\section*{How amplifier phase noise becomes oscillator phase noise}

\textbf{Lecturer.} The oscillator is a loop of two parts: a capacitively driven beam, and a transimpedance amplifier that turns the beam's current back into its drive voltage. The amplifier adds a small random phase $\psi(t)$ to the signal. We want the phase noise of the amplifier output, given the spectrum of $\psi$.

\textbf{Student.} The amplifier adds $\psi$, so the output carries $\psi$. What is left to derive?

\textbf{Lecturer.} The output drives the beam, and the beam's current returns to the amplifier. A phase error therefore comes back and receives the next error on top. To follow this we need the beam's response to a changing phase. Let me fix the premises.

\begin{enumerate}
\item The beam moves in one mode, with displacement $x$ from its biased rest position, mass $m$, damping constant $c$ and stiffness $k$. The stiffness includes the electrostatic contribution of the bias.
\item The electrode has capacitance $C(x)$ and carries a constant bias $V_{\mathrm b}$ plus a small alternating voltage $v$. We keep terms linear in $x$ and $v$. The current $C(0)\,\dot v$ is cancelled at the beam's terminals.
\item The amplifier output $u$ has a constant amplitude $U_0$, set by a limiter. Its phase is the phase of the beam current plus $\psi$. The loop is tuned to resonance, so there is no further phase shift.
\item The noise $\psi$ is stationary with zero mean, and we work to first order in it. Its frequencies $f$ satisfy $f\ll f_0$, where $f_0$ is the resonance frequency.
\end{enumerate}

\textbf{Student.} Where does the electrical response come from? A beam is a mass on a spring.

\textbf{Lecturer.} The electrostatic force is $\tfrac12 (V_{\mathrm b}+v)^2\,C'(x)$. Its part linear in $v$ is $\eta v$, with $\eta=V_{\mathrm b}C'(0)$. The motion changes the charge $V_{\mathrm b}C(x)$, which gives a current $i=\eta\dot x$. Thus
\begin{equation}
m\ddot x+c\dot x+kx=\eta v ,\qquad i=\eta\dot x .
\end{equation}
Divide the first equation by $\eta$ and replace $\dot x$ by $i/\eta$:
\begin{equation}
v=L_m\frac{di}{dt}+R_m i+\frac1{C_m}\int i\,dt ,\qquad
L_m=\frac m{\eta^2},\quad R_m=\frac c{\eta^2},\quad C_m=\frac{\eta^2}k .
\end{equation}
The beam acts as a series resonant circuit.

\textbf{Student.} Then its quality factor is $\omega_0L_m/R_m$, and that is what enters the noise formula?

\textbf{Lecturer.} The current also flows through the output resistance of the drive and the input resistance of the amplifier. Call their sum $R_s$. The voltage across the beam is $v=u-R_si$, so the total resistance is $R=R_m+R_s$. With
\begin{equation}
\omega_0=2\pi f_0=\frac1{\sqrt{L_mC_m}},\qquad Q_L=\frac{\omega_0L_m}{R}=\frac{Q_u}{1+R_s/R_m},\qquad Q_u=\frac{\omega_0L_m}{R_m},
\end{equation}
one time derivative of the circuit equation and division by $L_m$ give
\begin{equation}
\frac{d^2i}{dt^2}+\frac{\omega_0}{Q_L}\frac{di}{dt}+\omega_0^2\,i=\frac{\omega_0}{Q_L}\,\frac1R\frac{du}{dt}.
\label{eq:circuit}
\end{equation}
The loaded quality factor $Q_L$ governs the response, because all resistances in the loop damp the same current.

\textbf{Student.} That equation contains the fast oscillation. I asked about phase.

\textbf{Lecturer.} We split off the carrier. Let $\mathrm j$ be the imaginary unit and write
\begin{equation}
u=\mathrm{Re}\left\{U_0\,b(t)\,e^{\mathrm j\omega_0t}\right\},\qquad
i=\mathrm{Re}\left\{\frac{U_0}{R}\,a(t)\,e^{\mathrm j\omega_0t}\right\}.
\end{equation}
The complex envelopes $a$ and $b$ hold amplitude and phase. Insert them in (\ref{eq:circuit}). The two terms $\pm\omega_0^2a$ cancel, which leaves
\begin{equation}
\ddot a+\left(2\mathrm j\omega_0+\frac{\omega_0}{Q_L}\right)\dot a+\frac{\mathrm j\omega_0^2}{Q_L}a
=\frac{\omega_0}{Q_L}\dot b+\frac{\mathrm j\omega_0^2}{Q_L}b .
\end{equation}
Division by $\mathrm j\omega_0^2/Q_L$ yields
\begin{equation}
\tau\dot a+a+\frac{\dot a}{\mathrm j\omega_0}+\frac{Q_L\ddot a}{\mathrm j\omega_0^2}
=b+\frac{\dot b}{\mathrm j\omega_0},\qquad \tau=\frac{2Q_L}{\omega_0}.
\label{eq:full}
\end{equation}

\textbf{Student.} And now you will drop whatever is inconvenient.

\textbf{Lecturer.} I will drop what premise 4 makes small. Take a Fourier component of the envelopes at angular frequency $\Omega=2\pi f$. Relative to $a$, the term $\dot a/(\mathrm j\omega_0)$ has size $\Omega/\omega_0$. The same ratio compares $\dot b/(\mathrm j\omega_0)$ with $b$. The term with $\ddot a$ has size $\Omega/(2\omega_0)$ relative to $\tau\dot a$. To leading order in $\Omega/\omega_0$,
\begin{equation}
\tau\dot a+a=b .
\label{eq:slow}
\end{equation}
The envelope of the current follows the envelope of the drive with time constant $\tau$.

\textbf{Student.} I will want that approximation checked with numbers. But go on: how do you close the loop?

\textbf{Lecturer.} By premise 3. Let the current envelope be $a=\rho e^{\mathrm j\theta}$, with real amplitude $\rho$ and phase $\theta$. The limiter fixes the amplitude of the output, and the amplifier adds $\psi$ to the phase:
\begin{equation}
b=e^{\mathrm j\varphi},\qquad \varphi=\theta+\psi .
\label{eq:closure}
\end{equation}

\textbf{Student.} Now you expand $e^{\mathrm j\varphi}\approx1+\mathrm j\varphi$, I suppose. If errors accumulate, $\varphi$ need not stay small, and your expansion collapses.

\textbf{Lecturer.} Your objection is sound, so I will not expand in $\varphi$. Put (\ref{eq:closure}) into (\ref{eq:slow}) and divide by $e^{\mathrm j\theta}$:
\begin{equation}
\tau\left(\dot\rho+\mathrm j\rho\,\dot\theta\right)+\rho=e^{\mathrm j\psi}.
\end{equation}
The accumulated phase has disappeared, and $\psi$ alone is left on the right. The real and imaginary parts are
\begin{equation}
\tau\dot\rho+\rho=\cos\psi,\qquad \tau\rho\,\dot\theta=\sin\psi .
\label{eq:polar}
\end{equation}

\textbf{Student.} The amplitude $\rho$ still sits in the phase equation.

\textbf{Lecturer.} Start from the noise-free state $\rho=1$ at $t=0$. The first equation in (\ref{eq:polar}) then has the solution
\begin{equation}
\rho(t)=1-\int_0^t\left[1-\cos\psi(s)\right]e^{-(t-s)/\tau}\,\frac{ds}{\tau}.
\end{equation}
Since $0\le1-\cos\psi\le\psi^2/2$, the deviation of $\rho$ from 1 is of second order in $\psi$. To first order $\rho=1$ and $\sin\psi=\psi$, so that
\begin{equation}
\dot\theta=\frac{\psi}{\tau}.
\label{eq:rate}
\end{equation}
The amplifier's phase error sets the rate at which the beam's phase runs, which is a frequency error.

\textbf{Student.} Why should a phase error become a frequency error? Give me an argument without envelopes.

\textbf{Lecturer.} Hold $\psi$ constant. A steady oscillation needs a total phase of zero around the loop, so the resonator must contribute $-\psi$. At a frequency $\omega_0+\delta$, equation (\ref{eq:circuit}) gives the current a phase $-\arctan(\delta\tau)$ relative to the drive, to leading order in $\delta/\omega_0$. Hence
\begin{equation}
\delta=\frac{\tan\psi}{\tau}.
\end{equation}
Equation (\ref{eq:polar}) agrees: for constant $\psi$ its steady solution is $\rho=\cos\psi$ and $\dot\theta=\tan\psi/\tau$. For small $\psi$ both reduce to (\ref{eq:rate}). The loop moves off resonance until the resonator's phase cancels the amplifier's.

\textbf{Student.} Fine. Then $\varphi$ contains an integral of noise. Does it have a power spectrum at all? You assumed that $\psi$ is stationary, but you never said that $\varphi$ is.

\textbf{Lecturer.} I will use the rate $\dot\varphi$, which is stationary. From (\ref{eq:closure}) and (\ref{eq:rate}),
\begin{equation}
\dot\varphi=\dot\psi+\frac{\psi}{\tau}.
\end{equation}
This is a linear, time-invariant filter acting on $\psi$. Its response at angular frequency $\Omega$ is $\mathrm j\Omega+1/\tau$. A filter multiplies the spectral density of stationary noise by the squared magnitude of its response. With one-sided densities, defined for $f>0$,
\begin{equation}
S_{\dot\varphi}(f)=\left(\Omega^2+\frac1{\tau^2}\right)S_\psi(f).
\end{equation}
We define the phase spectrum through the rate, $S_\varphi(f)=S_{\dot\varphi}(f)/\Omega^2$. For a stationary phase this agrees with its ordinary spectrum, because differentiation multiplies the density by $\Omega^2$. Therefore
\begin{equation}
S_\varphi(f)=S_\psi(f)\left[1+\frac1{(\Omega\tau)^2}\right].
\end{equation}
Finally $\Omega\tau=2\pi f\cdot2Q_L/(2\pi f_0)=2Q_Lf/f_0$, and we obtain Leeson's conversion formula:
\begin{equation}
\boxed{\,S_\varphi(f)=S_\psi(f)\left[1+\left(\frac{f_0}{2Q_Lf}\right)^2\right]\,}
\label{eq:leeson}
\end{equation}

\textbf{Student.} The output phase is $\psi$ plus something made from the same $\psi$. The two parts are correlated. Where is the cross term?

\textbf{Lecturer.} It vanishes. The direct part has response $1$ and the accumulated part has response $1/(\mathrm j\Omega\tau)$. The cross term in the squared magnitude is $2\,\mathrm{Re}\{1/(\mathrm j\Omega\tau)\}=0$. The parts are fully correlated, but a quarter cycle apart at each frequency, so their powers add.

\textbf{Student.} Suppose I take my output from the beam current instead of from the amplifier. Same formula?

\textbf{Lecturer.} No. The phase of the current is $\theta$, and (\ref{eq:rate}) gives
\begin{equation}
S_\theta(f)=S_\psi(f)\left(\frac{f_0}{2Q_Lf}\right)^2 .
\end{equation}
The term 1 in (\ref{eq:leeson}) is the noise added in the last passage through the amplifier, before the resonator filters it.

\textbf{Student.} Where does the steep noise close to the carrier come from? Your bracket gives $1/f^2$.

\textbf{Lecturer.} The bracket multiplies the amplifier's own spectrum. Let that be white noise plus flicker noise,
\begin{equation}
S_\psi(f)=b_0\left(1+\frac{f_c}{f}\right),
\label{eq:amp}
\end{equation}
where $f_c$ is the frequency at which the two are equal. With the half-bandwidth $f_L=f_0/(2Q_L)$ the product is
\begin{equation}
S_\varphi(f)=b_0\left[1+\frac{f_c}{f}+\frac{f_L^2}{f^2}+\frac{f_cf_L^2}{f^3}\right].
\end{equation}
If $f$ lies below both $f_c$ and $f_L$, then $f_c/f$ and $f_L^2/f^2$ each exceed 1. The last term is their product, so it is the largest of the four. That is the $1/f^3$ region.

\textbf{Student.} ``Largest'' does not make it a $1/f^3$ law.

\textbf{Lecturer.} Then take the logarithmic slope:
\begin{equation}
\frac{d\ln S_\varphi}{d\ln f}=-\frac{f_c}{f+f_c}-\frac{2f_L^2}{f^2+f_L^2}.
\label{eq:slope}
\end{equation}
For $f\ll f_c$ and $f\ll f_L$ the first term tends to $-1$ and the second to $-2$. Flicker noise supplies one power of $1/f$, and the conversion from phase to frequency error supplies two.

\textbf{Student.} Flicker noise down to $f=0$ has infinite power. That contradicts your small, stationary $\psi$.

\textbf{Lecturer.} So we use (\ref{eq:amp}) in a band from $f_1$ to $f_2$, with no noise power outside it. The mean square phase is then finite:
\begin{equation}
\langle\psi^2\rangle=\int_{f_1}^{f_2}S_\psi\,df=b_0\left[f_2-f_1+f_c\ln\frac{f_2}{f_1}\right].
\label{eq:var}
\end{equation}

\textbf{Student.} Now put numbers on all of it.

\textbf{Lecturer.} We take a model beam at $f_0=10$~MHz. Its unloaded quality factor is assumed to be $Q_u=10000$, and the assumed resistance ratio is $R_s/R_m=0.25$. For the amplifier we assume a white level of $-120$~dB relative to $1~\mathrm{rad^2/Hz}$, a flicker corner $f_c=2$~kHz, and a noise band from $f_1=0.1$~Hz to $f_2=200$~kHz. The results belong to this model. First,
\begin{equation}
Q_L=8000,\qquad f_L=\frac{f_0}{2Q_L}=625~\mathrm{Hz},\qquad \tau=\frac1{2\pi f_L}=0.255~\mathrm{ms}.
\end{equation}

\textbf{Student.} Is $\psi$ small in this model?

\textbf{Lecturer.} Equation (\ref{eq:var}) gives a root mean square phase of $0.479$~mrad. The upper band edge is $2.0$~\% of $f_0$. Those are the two small quantities of premise 4.

For the output I use the convention $\mathcal L(f)=S_\varphi(f)/2$, quoted as $10\log_{10}[\mathcal L(f)\cdot1~\mathrm{Hz}]$ in dBc/Hz, with phases in radians. The column ``conversion'' is ten times the decimal logarithm of the bracket in (\ref{eq:leeson}).

\begin{center}
\begin{tabular}{rrrr}
\hline
$f$ (Hz) & $S_\psi$ (dB rel.\ $1~\mathrm{rad^2/Hz}$) & conversion (dB) & $\mathcal L$ (dBc/Hz)\\
\hline
$10$ & $-97.0$ & $35.9$ & $-64.1$\\
$100$ & $-106.8$ & $16.0$ & $-93.8$\\
$1000$ & $-115.2$ & $1.4$ & $-116.8$\\
$100000$ & $-119.9$ & $0$ & $-122.9$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} You still owe me the check on the terms dropped from (\ref{eq:full}).

\textbf{Lecturer.} Keep them all, and consider a small phase modulation of the drive at $\Omega$. It has sidebands at $\omega_0\pm\Omega$. Relative to the carrier, (\ref{eq:circuit}) passes a sideband at $\omega_0+\Omega$ with the factor
\begin{equation}
H(\Omega)=\frac1{1+\mathrm jQ_L\left(\dfrac{\omega_0+\Omega}{\omega_0}-\dfrac{\omega_0}{\omega_0+\Omega}\right)} .
\end{equation}
The phase of the current is the imaginary part of its envelope to first order. It follows the drive's phase with the factor $B=\tfrac12[H(\Omega)+H^*(-\Omega)]$, and the limiter removes the amplitude part. For complex phase amplitudes $\Phi$ and $\Psi$ the loop demands $\Phi=B\Phi+\Psi$, so the conversion is
\begin{equation}
\left|\frac{\Phi}{\Psi}\right|^2=\frac1{|1-B|^2}.
\end{equation}
In the first and last rows of the table this differs from the bracket in (\ref{eq:leeson}) by less than $0.001$~\%.

\textbf{Student.} And the $1/f^3$ region?

\textbf{Lecturer.} It lies below $f_L$, which is the lower of the two corners here. At $10$~Hz the slope (\ref{eq:slope}) is $-2.99$. From $10$ to $100$~Hz the output noise falls by $29.7$~dB, where a pure $1/f^3$ law gives $30$~dB.

\textbf{Student.} So a higher $Q_L$ would help there, with the same amplifier?

\textbf{Lecturer.} Yes. At fixed $f_0$, $b_0$ and $f_c$, the $1/f^3$ term is proportional to $1/Q_L^2$, so doubling $Q_L$ divides it by four. The white term $b_0$ does not depend on $Q_L$ and stays where it is.

The phase noise $\mathcal L(f)$ of the output is plotted for $Q_L=8000$ and for twice that value, with $f_0=10$~MHz, $f_c=2$~kHz and the white level of $-120$~dB held fixed; the lowest curve is the amplifier's own share, $S_\psi/2$. Well below $f_L$ the doubled $Q_L$ lowers the output noise by 6.0~dB. Far above $f_L$ both output curves merge with that of the amplifier.

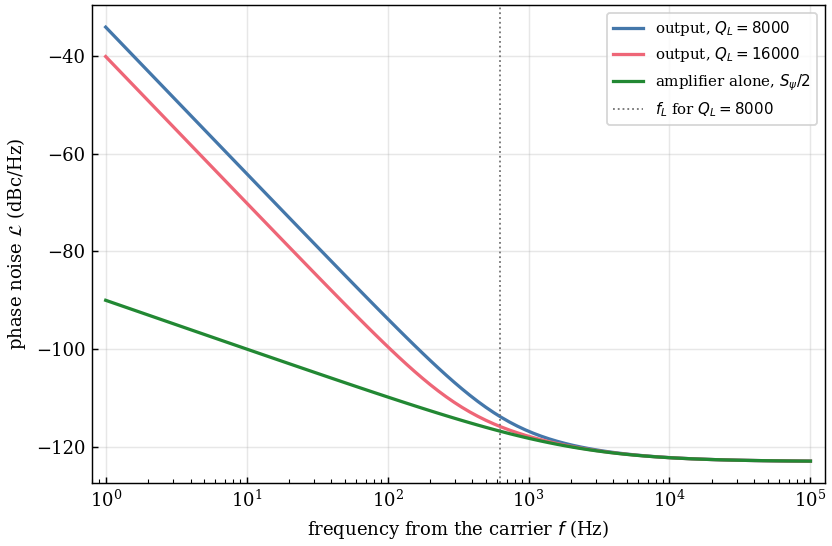

